# Etch–deposit window between amorphous and crystalline boron

## Statement

Let boron be etched by hydrogen chloride according to

$$\mathrm{B(s)} + 3\,\mathrm{HCl(g)} \rightleftharpoons \mathrm{BCl_3(g)} + \tfrac32\,\mathrm{H_2(g)} \qquad (1)$$

with s = cr (crystalline) or s = am (amorphous). Write $\Delta G = \mu_{\rm am}-\mu_{\rm cr}$ for the Gibbs energy of the change cr → am per mole of boron atoms, and

$$Q=\frac{(p_{\rm BCl_3}/p^\circ)\,(p_{\rm H_2}/p^\circ)^{3/2}}{(p_{\rm HCl}/p^\circ)^{3}},\qquad p^\circ = 1\ \text{bar}.$$

Under the premises below:

1. The equilibrium constants of reaction (1) for the two solids obey
$$\frac{K_{\rm am}}{K_{\rm cr}}=\exp\!\left(\frac{\Delta G}{RT}\right). \qquad (2)$$
2. If $\Delta G>0$, a gas with $K_{\rm cr}<Q<K_{\rm am}$ deposits boron on the crystal and etches the amorphous solid.
3. Equation (2) holds for every reaction with ideal gases that consumes one mole of the solid. If $\nu$ moles are consumed, the exponent is $\nu\,\Delta G/RT$.

## Premises and conventions

- **Gas.** The gas is an ideal mixture at uniform temperature $T$ and total pressure $P$. It may contain an inert component.
- **Solids.** Each solid is pure, unstressed and bounded by a flat surface, and its chemical potential $\mu_{\rm s}$ is taken to depend on $T$ alone. The amorphous solid has one fixed structural state, which it keeps while atoms are added or removed.
- **Stability.** At the temperature considered, $\Delta G>0$.
- **Exchange.** Each surface exchanges boron with the gas through reaction (1) alone. Deposited atoms take the form of the solid they join. The reactions at the two surfaces are not coupled, and no direct conversion takes place inside the solids.
- **Rate.** A reaction with a nonzero driving force proceeds at a nonzero rate.

The extent $\xi$ of reaction (1) is counted positive for etching.

## Proof

### Step 1: driving force at one surface

Consider one solid s, with $n_{\rm s}$ moles of boron, in contact with the gas. The Gibbs energy is

$$G=n_{\rm s}\mu_{\rm s}+\sum_i n_i\left(\mu_i^\circ+RT\ln\frac{p_i}{p^\circ}\right),\qquad p_i=\frac{n_i}{n}P,\quad n=\sum_i n_i .$$

An extent $d\xi$ changes the amounts by

$$dn_{\rm s}=-d\xi,\quad dn_{\rm HCl}=-3\,d\xi,\quad dn_{\rm BCl_3}=d\xi,\quad dn_{\rm H_2}=\tfrac32\,d\xi .$$

The logarithms change as well, but their contributions cancel at constant $T$ and $P$:

$$\sum_i n_i\,d\ln p_i=\sum_i n_i\left(\frac{dn_i}{n_i}-\frac{dn}{n}\right)=dn-dn=0 .$$

What remains is

$$\left(\frac{\partial G}{\partial \xi}\right)_{T,P}=\Delta_rG_{\rm s}=\Delta_rG^\circ_{\rm s}+RT\ln Q, \qquad (3)$$

$$\Delta_rG^\circ_{\rm s}=\mu^\circ_{\rm BCl_3}+\tfrac32\mu^\circ_{\rm H_2}-3\mu^\circ_{\rm HCl}-\mu_{\rm s}. \qquad (4)$$

At equilibrium the derivative vanishes. The corresponding value of $Q$ is the equilibrium constant

$$K_{\rm s}=\exp\!\left(-\frac{\Delta_rG^\circ_{\rm s}}{RT}\right), \qquad (5)$$

and (3) becomes

$$\Delta_rG_{\rm s}=RT\ln\frac{Q}{K_{\rm s}}. \qquad (6)$$

### Step 2: ratio of the constants

The gas terms in (4) are the same for both solids. Subtraction therefore gives

$$\Delta_rG^\circ_{\rm am}-\Delta_rG^\circ_{\rm cr}=-(\mu_{\rm am}-\mu_{\rm cr})=-\Delta G .$$

Inserting this in the quotient of the two constants (5) yields

$$\frac{K_{\rm am}}{K_{\rm cr}}=\exp\!\left(-\frac{\Delta_rG^\circ_{\rm am}-\Delta_rG^\circ_{\rm cr}}{RT}\right)=\exp\!\left(\frac{\Delta G}{RT}\right),$$

which is (2). Since $\Delta G>0$, $K_{\rm am}>K_{\rm cr}$, and the interval between them is not empty.

### Step 3: directions inside the window

At constant $T$ and $P$, with no work other than volume work, a spontaneous process lowers $G$. As the surface reactions are uncoupled, this condition applies to each of them separately: $\Delta_rG_{\rm s}\,d\xi<0$. By (6), the solid is etched ($d\xi>0$) if $Q<K_{\rm s}$ and grows ($d\xi<0$) if $Q>K_{\rm s}$. Applying this to both solids gives:

| Gas | Crystal | Amorphous solid |
|---|---|---|
| $Q<K_{\rm cr}$ | etched | etched |
| $K_{\rm cr}<Q<K_{\rm am}$ | grows | etched |
| $Q>K_{\rm am}$ | grows | grows |

The middle row is the second part of the statement.

### Step 4: other reactions

In a reaction that consumes $\nu$ moles of solid, $\mu_{\rm s}$ enters the standard reaction Gibbs energy with the coefficient $-\nu$, and all other terms are common to both solids. Step 2 then gives $K_{\rm am}/K_{\rm cr}=\exp(\nu\,\Delta G/RT)$. For $\nu=1$ this is (2), whatever the gaseous reactants and products are. This completes the proof.

The equal ratio does not by itself place a given gas at the same position in the windows of two reactions. Take as a second reaction

$$\mathrm{B(s)}+\mathrm{HCl(g)}\rightleftharpoons\mathrm{BCl(g)}+\tfrac12\,\mathrm{H_2(g)} .$$

Subtracting (1) from it removes the solid and leaves the gas reaction

$$\mathrm{BCl_3}+\mathrm{H_2}\rightleftharpoons\mathrm{BCl}+2\,\mathrm{HCl},$$

with constant $K_{\rm g}$ and quotient $Q_{\rm g}$. Because Gibbs energies add, constants and quotients multiply:

$$\frac{Q^{(2)}}{K^{(2)}_{\rm s}}=\frac{Q}{K_{\rm s}}\,\frac{Q_{\rm g}}{K_{\rm g}} .$$

The two reactions thus have the same driving force at each solid exactly when the gas reaction is at equilibrium, $Q_{\rm g}=K_{\rm g}$.

## Consequence: transfer at one temperature

Inside the window, etching one mole of amorphous boron and depositing one mole on the crystal adds up to B(am) → B(cr). By (6) and (2), the Gibbs energy changes by

$$\Delta_rG_{\rm am}-\Delta_rG_{\rm cr}=RT\ln\frac{K_{\rm cr}}{K_{\rm am}}=-\Delta G .$$

The gas carries boron from one solid to the other without a temperature difference, and the driving force $\Delta G$ is shared between the two surface reactions.

## The window for an HCl–H₂ feed

Let one mole of feed contain $x$ moles of HCl and $1-x$ moles of H₂, with $0<x<1$. Let $u$ be the fraction of the HCl consumed by reaction (1). The gas then contains

$$n_{\rm HCl}=x(1-u),\quad n_{\rm BCl_3}=\frac{xu}{3},\quad n_{\rm H_2}=1-x+\frac{xu}{2},\quad n=1-\frac{xu}{6}$$

moles. With $p_i=n_iP/n$, the factor $P/(np^\circ)$ appears in $Q$ with the exponent $1+\tfrac32-3=-\tfrac12$, so

$$Q(u)=\frac{\dfrac{xu}{3}\left(1-x+\dfrac{xu}{2}\right)^{3/2}}{x^3(1-u)^3}\left[\frac{p^\circ}{P}\left(1-\frac{xu}{6}\right)\right]^{1/2}. \qquad (7)$$

Its logarithmic derivative is

$$\frac{d\ln Q}{du}=\frac1u+\frac{3x/4}{1-x+xu/2}+\frac{3}{1-u}-\frac{x/12}{1-xu/6}.$$

For $0<u<1$ the first term exceeds 1. The subtracted term is below $\tfrac1{12}\cdot\tfrac65=\tfrac1{10}$, because $1-xu/6>\tfrac56$. The derivative is therefore positive. As $Q$ rises from zero at $u\to0$ without bound for $u\to1$, each equation $Q(u_{\rm s})=K_{\rm s}$ has one solution, and $u_{\rm cr}<u_{\rm am}$. The window in $Q$ is thus the window

$$u_{\rm cr}<u<u_{\rm am} \qquad (8)$$

in HCl conversion.

If this gas is enclosed with both solids at constant $T$ and $P$, it is driven into the window. At $Q\ge K_{\rm am}$ the crystal grows and the amorphous solid is not etched, so the gas loses boron and $u$ falls. At $Q\le K_{\rm cr}$ the amorphous solid is etched and the crystal does not grow, so $u$ rises.

A stream can also pass once over the amorphous solid and then once over the crystal. Over amorphous boron its conversion can rise from zero up to the limit $u_{\rm am}$. Over the crystal, at the same $T$ and $P$, it can then fall to the limit $u_{\rm cr}$. Since $u$ moles of consumed HCl per mole of HCl correspond to $xu/3$ moles of boron per mole of feed, the upper limit of the transfer per mole of feed is

$$\xi_{\max}=\frac{x}{3}\,(u_{\rm am}-u_{\rm cr}). \qquad (9)$$

## Numerical illustration

Consider a model of amorphous and crystalline boron in HCl–H₂ at 1100 K and a total pressure of 1 bar, with HCl, H₂ and BCl₃ as the sole gas species. Two parameters are assumed: $\Delta G=$ 5 kJ/mol, and $\Delta_rG^\circ_{\rm cr}=$ −35 kJ/mol for reaction (1) with the crystal. The results belong to this model.

Equation (5) gives $K_{\rm cr}=$ 45.9. The ratio (2) is 1.73, so $K_{\rm am}=$ 79.3.

The feed has an HCl mole fraction $x=$ 0.1. Suppose that contact with amorphous boron has brought the conversion to $u=$ 0.42. The partial pressures are then 0.0584 bar of HCl, 0.0141 bar of BCl₃ and 0.927 bar of H₂, and (7) gives $Q=$ 63.2. This lies between the two constants. Solving $Q(u_{\rm s})=K_{\rm s}$ and applying (6) completes the comparison:

| Solid | $K_{\rm s}$ | $u_{\rm s}$ | $\Delta_rG_{\rm s}$ of etching in kJ/mol | Result |
|---|---|---|---|---|
| Crystalline | 45.9 | 0.378 | 2.92 | grows |
| Amorphous | 79.3 | 0.450 | −2.08 | etched |

The same gas deposits boron on the crystal and continues to etch the amorphous solid. By (9), one mole of feed that passes once over the amorphous solid and then once over the crystal can transfer at most 2.39 mmol of boron.

The HCl conversion $u$ is varied in the plot of $\Delta_rG_{\rm s}$ for etching the two solids, at fixed $T=$ 1100 K, $P=$ 1 bar and $x=$ 0.1, with the assumed $\Delta G=$ 5 kJ/mol and $\Delta_rG^\circ_{\rm cr}=$ −35 kJ/mol. Between the zeros at $u_{\rm cr}$ and $u_{\rm am}$, the curve of the crystal is positive and that of the amorphous solid negative, so the crystal grows while the amorphous solid is etched. The vertical distance between the curves is $\Delta G$ at every conversion.

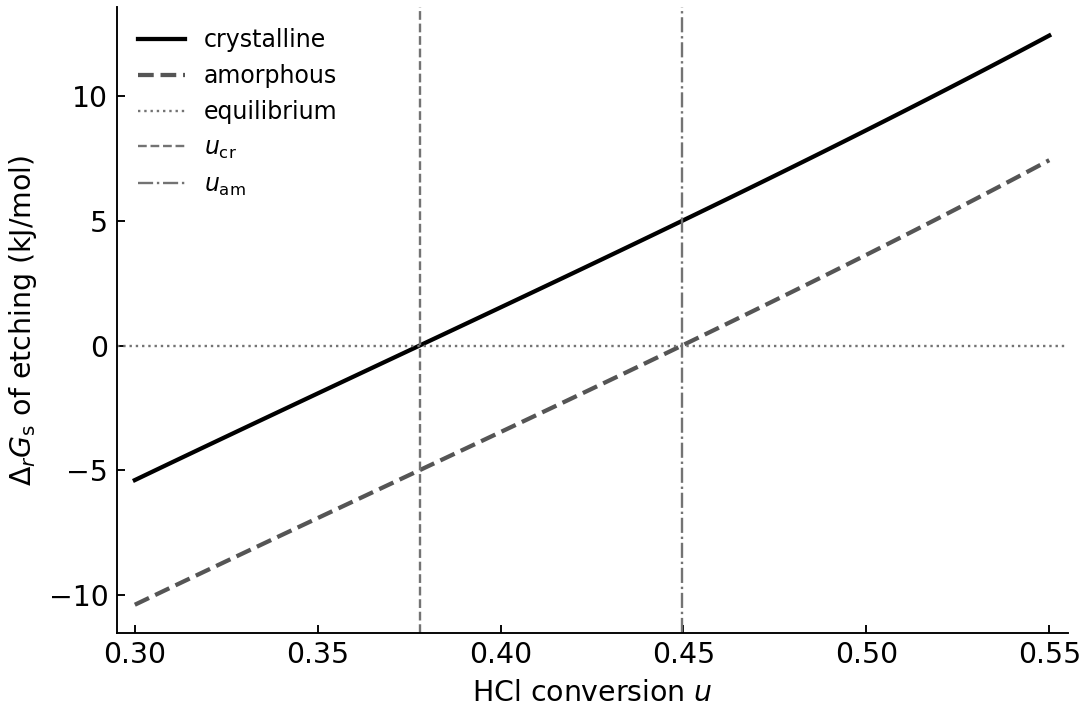

